Dear Ines,

Four current readings on a silicon drain overlap are enough to infer two parameters of band-to-band leakage from a storage node: the tunnelling field B and the rate γ at which the band gap narrows on heating. Together they fix the activation energy. The readings are made up for this exercise and rounded as data are:

I₁ = 2.95 pA at F₁ = 0.95 MV/cm and T₀ = 300 K
I₂ = 30.2 pA at F₂ = 1.05 MV/cm and T₀ = 300 K
I₃ = 7.50 pA at F₀ = 1.00 MV/cm and T₃ = 260 K
I₄ = 13.5 pA at F₀ = 1.00 MV/cm and T₄ = 340 K

Each current has an independent relative standard error s = 2 %, rounding included. The fields and temperatures are taken as known. The task is to find B at T₀, γ and the activation energy at F₀ and T₀, each with its error.

THE MODEL

Let F be the magnitude of the field, and let

I = K F^p exp(−B(T)/F),

with K independent of temperature and field, and an assumed exponent p = 2.

The exponential comes from a triangular barrier. An electron leaving the valence-band edge meets a barrier that falls from the gap Eg to zero over the distance Eg/(qF), where q is the elementary charge. For a constant tunnelling mass m, the WKB exponent is

(2/ħ) ∫ √(2m(Eg − qFx)) dx = 4√(2m) Eg^(3/2)/(3qħF),

with x running from 0 to Eg/(qF). If m does not depend on temperature, B is therefore proportional to Eg^(3/2).

For the gap at T₀ I use the compiled value E₀ = 1.12 eV (Wing 2021). Between T₃ and T₄ I assume a linear gap, Eg(T) = E₀ − γ(T − T₀), with γ positive. From here on, B without an argument means B(T₀), so that

B(T) = B (Eg(T)/E₀)^(3/2).

The activation energy is defined by Ea = −k d(ln I)/d(1/T) = kT² d(ln I)/dT at fixed F. Differentiating the exponent at T₀ gives

Ea = (3/2)(B/F₀)(kT₀²/E₀) γ.

This energy is positive although the model contains no thermal emission: heating lowers the barrier, and the tunnelling current rises.

STEP 1: B FROM THE FIELD PAIR

At T₀ the ratio I₂/I₁ is free of K. Define

L_F = ln(I₂/I₁) − p ln(F₂/F₁).

The model then gives

B = L_F/(1/F₁ − 1/F₂).

The readings yield L_F = 2.13 and B = 21.2 MV/cm.

STEP 2: γ FROM THE TEMPERATURE PAIR

Both temperatures lie Δ = 40 K from T₀. With y = γΔ/E₀ and L_T = ln(I₄/I₃), the model gives

L_T = (B/F₀)[(1 + y)^(3/2) − (1 − y)^(3/2)].

The square bracket expands to 3y − y³/8 + …. Keeping the first term gives

γ = E₀F₀L_T/(3BΔ).

The readings yield L_T = 0.588 and γ = 0.259 meV/K. The leading relative correction from the cubic term is y²/24 = 3.6 × 10⁻⁶.

Four readings determine three unknowns, K, B and γ, so one check remains. With K set by I₂, the model returns 7.43 pA at T₃, against the reading of 7.50 pA. The difference is smaller than the standard error of that reading.

STEP 3: THE ACTIVATION ENERGY

Inserting γ into the formula for Ea cancels B, F₀ and E₀:

Ea = kT₀² L_T/(2Δ) = 57 meV.

Half the gap is 560 meV, so Ea is 10 % of it. From T₃ to T₄ the current rises by a factor of 1.80. A current with a constant prefactor and a constant activation energy E₀/2 would rise by a factor of 358 over the same interval.

The tunnelling curve rises far less steeply with temperature than the curve for a constant activation energy E₀/2. Both show the current at F₀ = 1.00 MV/cm and are set equal at T₀ = 300 K to the model's value, with p = 2 and K fixed by I₂; the tunnelling exponent is taken to first order in T − T₀. The readings I₃ and I₄ lie close to the tunnelling curve and far from the other.

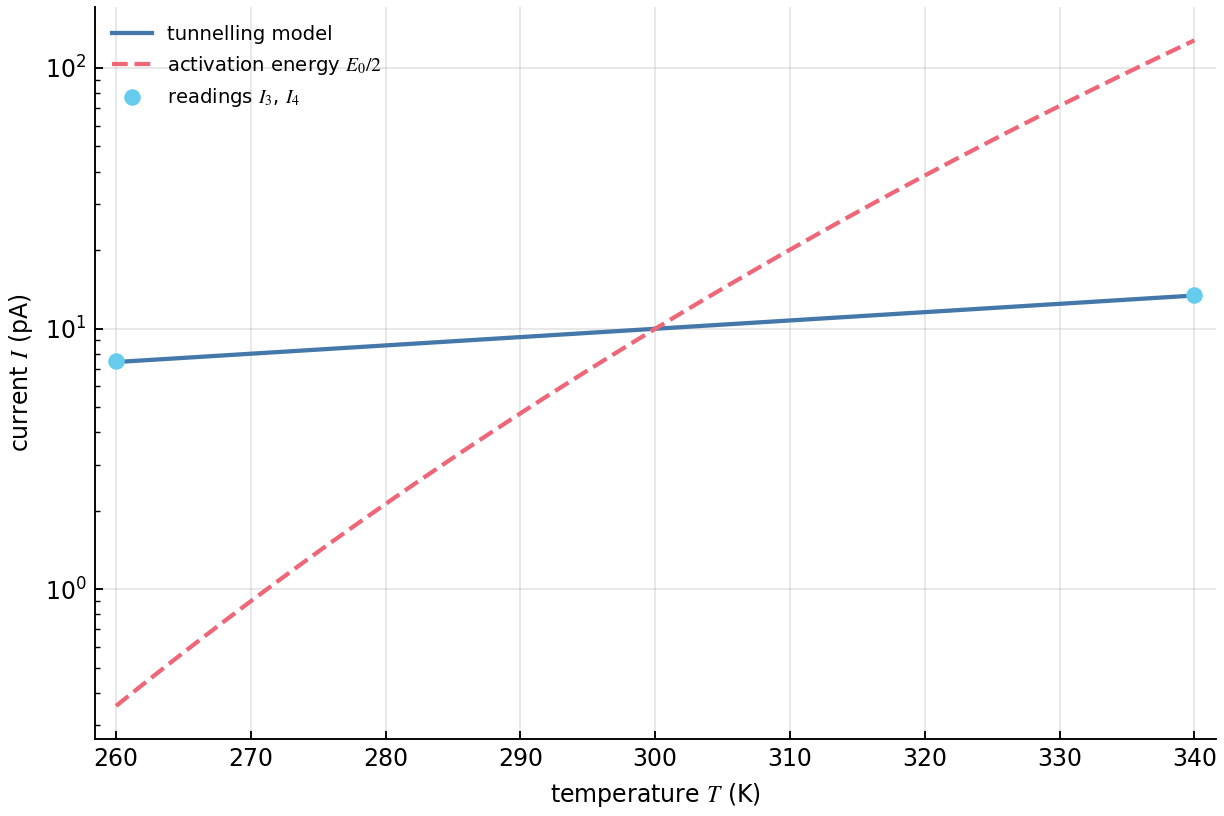

HOW THE ERRORS CARRY THROUGH

To first order, an error in a current shifts its logarithm by the relative error. L_F and L_T each contain two independent currents, so each has the standard error √2 s. They share no reading and are independent of each other. Hence

σ(B)/B = √2 s/L_F,
σ(Ea)/Ea = √2 s/L_T,
σ(γ)/γ = √2 s √(1/L_F² + 1/L_T²).

The last line follows because γ is proportional to L_T/L_F. The results are

B = 21.2 ± 0.3 MV/cm,
γ = 0.259 ± 0.013 meV/K,
Ea = 57 ± 3 meV.

Please do not compute the error of Ea from those of B and γ as if they were independent. An error in L_F raises one and lowers the other by the same fraction, and their product is free of it. Adding the two relative errors in quadrature would give 5.2 % instead of the correct 4.8 %.

Three systematic errors behave differently from the scatter.

First, suppose all fields are wrong by one common factor. B changes by that factor, while B/F₀, γ and Ea stay as they are. A calibration error of this kind does not touch the gap narrowing.

Second, suppose the field at T₄ exceeds the field at T₃ by a small fraction ε. Since d(ln I)/d(ln F) = p + B/F, L_T gains (p + B/F₀)ε to lowest order in ε and y. This gain equals the standard error of L_T at ε = 0.12 %. The two temperature readings should therefore share their field to better than this fraction. A larger field at the hot point would pass for gap narrowing.

Third, the exponent p is an assumption. Replacing it by 5/2 lowers B to 20.7 MV/cm and raises γ to 0.265 meV/K. Ea keeps its value, because L_T compares currents at the same field.

WHAT IT MEANS FOR RETENTION

Suppose this leakage alone drains the node, and F stays fixed while a tolerated charge Q is lost. The retention time is then Q/I. For cells that share the field F = F₀ and the above B and γ, and keep their own K and Q, every retention time, and so the mean, shrinks from T₃ to T₄ by the factor 1.80 found above. The values of B and γ belong to this model and these made-up readings; the same steps apply to your own four currents.

Yours,
Jonas